\section*{Alignment on an asymmetric silicon mark with near-equal colour responses}

\subsection*{Problem}

An alignment sensor reads a deep silicon mark, treated here as a model system, in several colours. The reading in colour $i$ is
\begin{equation}
y_i = x + c_i a + n_i , \label{model}
\end{equation}
where $x$ is the mark position relative to its nominal position, positive to the right. The asymmetry $a$ is the height of the right edge of the groove floor minus that of the left edge. It is unknown and the same for all colours. The signed, dimensionless response $c_i$ is known. The noises $n_i$ are independent, with zero mean and known standard deviations $s_i>0$. The responses and noises in the table are assumed; the readings are given.

\begin{center}
\begin{tabular}{ccccc}
$i$ & wavelength (nm) & $c_i$ & $s_i$ (nm) & $y_i$ (nm) \\ \hline
1 & 780 & 0.80 & 0.10 & 3.42 \\
2 & 850 & 0.90 & 0.12 & 3.65 \\
3 & 635 & −0.40 & 0.15 & 0.60
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] For any number of colours, find the linear estimate of $x$ that is unbiased for every $x$ and $a$ and has the least variance. State when it exists.
\item[(b)] Using colours 1 and 2 alone, find the weights, the position and its standard deviation. What happens as $c_2\to c_1\neq0$?
\item[(c)] Repeat the estimate with all three colours and compare the noise.
\end{enumerate}

\subsection*{Solution}

\textbf{(a)} Let $\hat x=\sum_i w_i y_i$. By \eqref{model} its mean is $x\sum_i w_i+a\sum_i w_ic_i$. This equals $x$ for every $x$ and $a$ if and only if
\begin{equation}
\sum_i w_i=1,\qquad \sum_i w_i c_i=0 . \label{constraints}
\end{equation}
Since the noises are independent, the variance is $V=\sum_i w_i^2s_i^2$. Making $V/2$ stationary under \eqref{constraints}, with multipliers $\lambda$ and $\mu$, gives
\begin{equation}
w_i s_i^2=\lambda+\mu c_i . \label{stationary}
\end{equation}
Define $S_k=\sum_i c_i^k/s_i^2$, with $c_i^0=1$. The constraints become
\begin{equation}
\lambda S_0+\mu S_1=1,\qquad \lambda S_1+\mu S_2=0 .
\end{equation}
With $D=S_0S_2-S_1^2\neq0$, the solution is $\lambda=S_2/D$ and $\mu=-S_1/D$, so that
\begin{equation}
w_i=\frac{S_2-S_1c_i}{s_i^2D}. \label{weights}
\end{equation}
Multiplying \eqref{stationary} by $w_i$ and summing gives $V=\lambda$, hence
\begin{equation}
V_{\min}=\frac{S_2}{D}=\frac{1}{S_0-S_1^2/S_2}. \label{variance}
\end{equation}
This is a minimum. Any other admissible weights are $w_i+d_i$ with $\sum_i d_i=\sum_i d_ic_i=0$. The cross term $2\sum_i s_i^2w_id_i$ then vanishes by \eqref{stationary}, and the variance rises by $\sum_i s_i^2d_i^2>0$.

Expanding the sums gives
\begin{equation}
D=\sum_{i<j}\frac{(c_i-c_j)^2}{s_i^2s_j^2}, \label{pairs}
\end{equation}
so \eqref{weights} and \eqref{variance} hold whenever the responses are not all equal. If all equal the same nonzero value, the two conditions in \eqref{constraints} contradict each other and no unbiased estimate exists. If all are zero, the second condition is empty, and the least variance is $1/S_0$.

\textbf{(b)} For two colours with $c_1\neq c_2$, the constraints alone fix the weights:
\begin{equation}
w_1=\frac{c_2}{c_2-c_1}=9,\qquad
w_2=\frac{-c_1}{c_2-c_1}=-8.
\end{equation}
The position is
\begin{equation}
\hat x=(9)(3.42\,\mathrm{nm})+(-8)(3.65\,\mathrm{nm})=1.58\,\mathrm{nm},
\end{equation}
and its standard deviation is
\begin{equation}
\sigma_{12}=\frac{\sqrt{c_2^2s_1^2+c_1^2s_2^2}}{|c_2-c_1|}=1.32\,\mathrm{nm}. \label{pairnoise}
\end{equation}
This is 13.2 times the noise of colour 1. As $c_2\to c_1\neq0$ at fixed noises,
\begin{equation}
|c_2-c_1|\,\sigma_{12}\to |c_1|\sqrt{s_1^2+s_2^2},
\end{equation}
so $\sigma_{12}$ diverges as the inverse of the response difference.

\textbf{(c)} The three-colour sums are
\begin{equation}
\begin{aligned}
S_0&=213.9\,\mathrm{nm^{-2}},\\
S_1&=124.7\,\mathrm{nm^{-2}},\\
S_2&=127.4\,\mathrm{nm^{-2}} .
\end{aligned}
\end{equation}
Equation \eqref{weights} gives
\begin{equation}
w_1=0.2360,\qquad w_2=0.08980,\qquad w_3=0.6742.
\end{equation}
The position and, from \eqref{variance}, its standard deviation are
\begin{equation}
\hat x=\sum_{i=1}^{3}w_iy_i=1.54\,\mathrm{nm},\qquad
\sigma_{123}=\sqrt{\frac{1}{S_0-S_1^2/S_2}}=0.104\,\mathrm{nm}.
\end{equation}
The third colour lowers the standard deviation by a factor $\sigma_{12}/\sigma_{123}=12.6$. Equation \eqref{pairs} shows the reason: the near-equal pair supplies 0.594\% of $D$, and the two pairs containing colour 3 supply the rest.

How does the noise of the position depend on the response $c_2$, with and without colour 3? The figure shows both standard deviations as $c_2$ varies above $c_1=0.80$, with $c_3=-0.40$, $s_1=0.10$ nm, $s_2=0.12$ nm and $s_3=0.15$ nm held fixed. The two-colour noise rises steeply as $c_2$ approaches $c_1$, while the three-colour noise stays nearly constant.

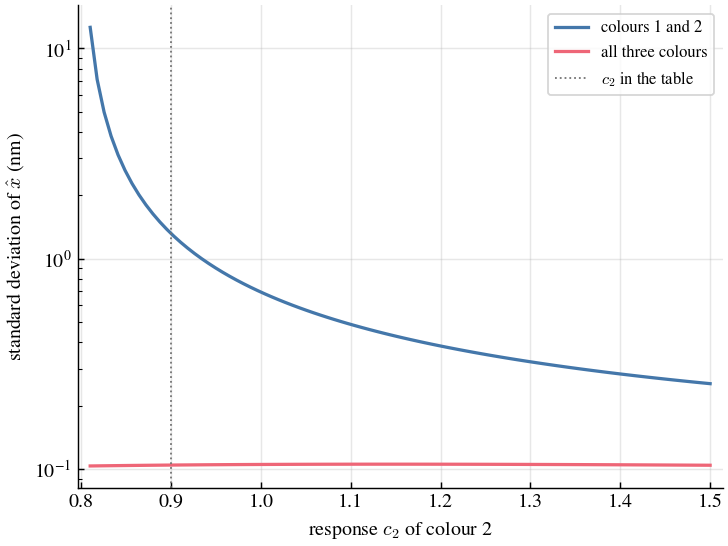

\textbf{Answer for the model mark:} $\hat x=1.58\,\mathrm{nm}$ with standard deviation $1.32\,\mathrm{nm}$ from two colours, and $\hat x=1.54\,\mathrm{nm}$ with standard deviation $0.104\,\mathrm{nm}$ from three.